Dear colleague,

The dose that places the edges on target in the interior of a large grating follows from one energy balance. I take a resist that prints where the deposited energy density exceeds a threshold $E_{\rm th}$, and an energy density linear in the dose $D$. A point exposure spreads as two normalised Gaussians,
\begin{equation}
f(r)=\kappa\left[\frac{e^{-r^2/\alpha^2}}{\pi\alpha^2}+\eta\,\frac{e^{-r^2/\beta^2}}{\pi\beta^2}\right],\qquad \alpha\ll\beta .
\end{equation}
Here $\alpha$ is the forward range, $\beta$ the backscatter range, $\eta$ the ratio of backscattered to forward energy, and $\kappa$ the forward energy density per unit dose. The grating has long lines of width $w$, spaces $s$, pitch $p=w+s$ and density $\rho=w/p$. All lines receive the same dose, and the edges considered lie many $\beta$ inside the border of the grating.

\section*{Dimensional analysis}

The eight quantities $D,E_{\rm th},\kappa,\eta,\alpha,\beta,w,p$ carry three independent units: dose, energy density and lateral length. Five groups remain, so $\kappa D/E_{\rm th}$ depends on $\eta$, $\rho$, $\alpha/p$ and $\beta/p$.

To find the function, integrate each Gaussian along the lines, which leaves $e^{-x^2/\sigma^2}/(\sqrt\pi\,\sigma)$ with $\sigma=\alpha$ or $\beta$. Convolution with this profile multiplies the $k$th harmonic of the grating by $e^{-\pi^2k^2\sigma^2/p^2}$. At a line edge the result is
\begin{equation}
G(\rho,\sigma/p)=\rho+\sum_{k=1}^{\infty}\frac{\sin(2\pi k\rho)}{\pi k}\,e^{-\pi^2k^2\sigma^2/p^2}.
\end{equation}
Summing the contributions of the individual lines gives the same function in a form suited to small $\sigma$:
\begin{equation}
G=\frac12+\frac12\sum_{m=0}^{\infty}\left[\operatorname{erfc}\frac{mp+s}{\sigma}-\operatorname{erfc}\frac{mp+w}{\sigma}\right].
\end{equation}
Thus $G\to1/2$ when $\sigma\ll w,s$, and $G\to\rho$ when $\sigma\gg p$.

The reference dose $D_{\rm iso}$ belongs to an isolated line with $\alpha\ll w\ll\beta$. Its edge receives half the forward energy and, in this limit, no backscattered energy, so $D_{\rm iso}=2E_{\rm th}/\kappa$. Setting the edge energy of the grating equal to $E_{\rm th}$ gives
\begin{equation}
\frac{D}{D_{\rm iso}}=\frac{1}{2G(\rho,\alpha/p)+2\eta\,G(\rho,\beta/p)} .
\end{equation}
For $\alpha\ll w,s$ and $p\ll\beta$ this becomes
\begin{equation}
\boxed{D(\rho)=\frac{D_{\rm iso}}{1+2\eta\rho}}
\end{equation}
The factor 2 arises because an edge receives half the forward energy but the full density-averaged background.

\section*{Weak and strong background}

Within these premises $\eta$ and $\rho$ enter through $u=2\eta\rho$ alone, the ratio of background to forward energy at the edge. The two regimes are
\begin{equation}
\frac{D}{D_{\rm iso}}=1-u+O(u^2)\quad(u\ll1),\qquad
\frac{D}{D_{\rm iso}}=\frac1u-\frac1{u^2}+O(u^{-3})\quad(u\gg1).
\end{equation}
Multiplying the two-term forms by $1+u$ shows that they fall below the boxed dose by the fractions $u^2$ and $1/u^2$. The crossover is $u=1$, or $\rho_c=1/(2\eta)$, where the dose is $D_{\rm iso}/2$. It lies at a density below one if $\eta>1/2$.

Near full density, with $v=1-\rho\ll1$ and the spaces still much wider than $\alpha$,
\begin{equation}
\frac{D}{D_{\rm iso}}=\frac1{1+2\eta}\left[1+\frac{2\eta v}{1+2\eta}+O(v^2)\right].
\end{equation}

The crossover also marks what happens without correction. If the grating receives $D_{\rm iso}$, its edges move outward by $\Delta$, where
\begin{equation}
\operatorname{erf}(\Delta/\alpha)=2\eta\rho,\qquad \Delta\simeq\sqrt\pi\,\alpha\eta\rho\quad(2\eta\rho\ll1).
\end{equation}
For $2\eta\rho\ge1$ there is no finite solution: the background alone reaches the threshold, and the forward tails lift the whole space above it.

\section*{Short and long pitch}

Inside the window $\alpha\ll w,s$, $p\ll\beta$, the leading relative correction to the boxed dose is
\begin{equation}
\frac{\delta D}{D}=\frac{\operatorname{erfc}(w/\alpha)-\operatorname{erfc}(s/\alpha)-(2\eta/\pi)\sin(2\pi\rho)\,e^{-\pi^2\beta^2/p^2}}{1+2\eta\rho}.
\end{equation}
Below half density, narrow lines lose forward energy and need more dose, while a long pitch concentrates backscatter at the lines and lowers the dose. Above half density both signs reverse.

Outside the window two other laws hold. For $w,s\gg\beta$,
\begin{equation}
\frac{D}{D_{\rm iso}}\simeq\frac1{1+\eta}\left[1+\frac{\eta}{1+\eta}\left(\operatorname{erfc}\frac w\beta-\operatorname{erfc}\frac s\beta\right)\right],
\end{equation}
and for $p\ll\alpha$,
\begin{equation}
\frac{D}{D_{\rm iso}}\simeq\frac1{2\rho(1+\eta)}\left[1-\frac{\sin(2\pi\rho)}{\pi\rho(1+\eta)}\,e^{-\pi^2\alpha^2/p^2}\right].
\end{equation}
In the second case every position-dependent term carries an exponentially small factor, so the edge slope vanishes with $p/\alpha$. The first harmonics fall to $1/e$ of their undamped size at $p=\pi\alpha$ and $p=\pi\beta$, which sets the two pitch scales. At $\rho=1/2$ every sine in $G$ is zero, and $D=D_{\rm iso}/(1+\eta)$ at every pitch.

\section*{Numbers for your gratings}

For 100 kV exposure on silicon I use a model with assumed $\alpha=10$ nm, $\beta=30$ $\mu$m and $\eta=0.6$; voltage and substrate enter through these parameters. The pitch is 1 $\mu$m. The results below are the model's.

One more quantity measures the cost of the background. A small fractional dose error $\delta$ applied to the whole corrected grating moves each edge outward by
\begin{equation}
\Delta_\delta=\frac{\sqrt\pi}{2}\,\alpha\,(1+2\eta\rho)\,\delta ,
\end{equation}
because the forward slope at the edge is $\kappa D/(\sqrt\pi\,\alpha)$ while the energy there stays at $E_{\rm th}$. The last column takes $\delta=1\%$.

\begin{center}
\begin{tabular}{ccccc}
$\rho$ (\%) & $w$ (nm) & $D/D_{\rm iso}$ & $\Delta$ at $D_{\rm iso}$ (nm) & $\Delta_\delta$ (nm)\\
\hline
10 & 100 & 0.893 & 1.07 & 0.0993\\
30 & 300 & 0.735 & 3.31 & 0.121\\
50 & 500 & 0.625 & 5.95 & 0.142\\
70 & 700 & 0.543 & 9.94 & 0.163\\
90 & 900 & 0.481 & none & 0.184
\end{tabular}
\end{center}

The dose falls by a factor 1.86 from the sparsest to the densest grating, and the edge shift per unit dose error grows by the same factor. The crossover density is 83.3\%, between the last two rows, so the densest grating loses its spaces at $D_{\rm iso}$.

For a tolerance of 1\%, the two-term weak-background law holds up to $\rho=8.33\%$, and the strong-background law requires $u\ge10$. All five gratings lie between these bounds, so neither of these two-term laws meets the tolerance for any of them.

The pitch scales are $\pi\alpha=31.4$ nm and $\pi\beta=94.2$ $\mu$m. A sharper window follows for the 10\% grating by setting the leading correction equal to the tolerance $\tau=1\%$ at each end:
\begin{equation}
\operatorname{erfc}\frac{\rho p_-}{\alpha}=\tau(1+2\eta\rho),\qquad
\frac{2\eta}{\pi}\sin(2\pi\rho)\,e^{-\pi^2\beta^2/p_+^2}=\tau(1+2\eta\rho).
\end{equation}
These give $p_-=179$ nm and $p_+=54.4$ $\mu$m, and your pitch lies between them.

The dose ratio $D/D_{\rm iso}$ from the full edge balance is plotted against pitch for densities of 30, 50, 70 and 90\%, with $\alpha=10$ nm, $\beta=30$ $\mu$m and $\eta=0.6$ held fixed. Between the two pitch scales each curve has a plateau at the boxed dose, from 0.735 for the sparsest of these gratings to 0.481 for the densest. At long pitch the curves merge at $1/(1+\eta)=0.625$, while at short pitch they spread apart.

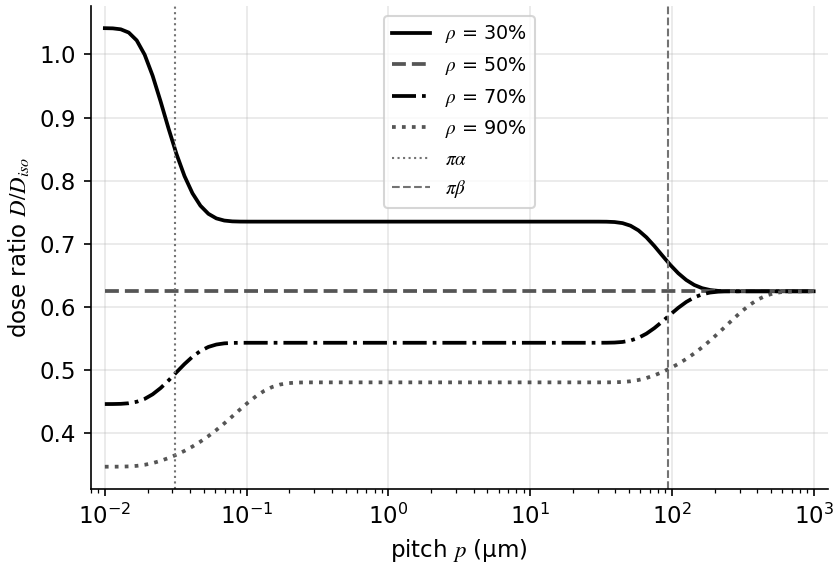

The reference line needs its own small correction. An isolated line of finite width receives backscatter from itself, which lowers its dose below $D_{\rm iso}$ by the fraction $2\eta w/(\sqrt\pi\,\beta)$ to first order in $w/\beta$. For $w=100$ nm this is 0.226\%. If you calibrate on such a line, divide its measured dose by one minus this fraction to obtain $D_{\rm iso}$, then apply the boxed formula to each density.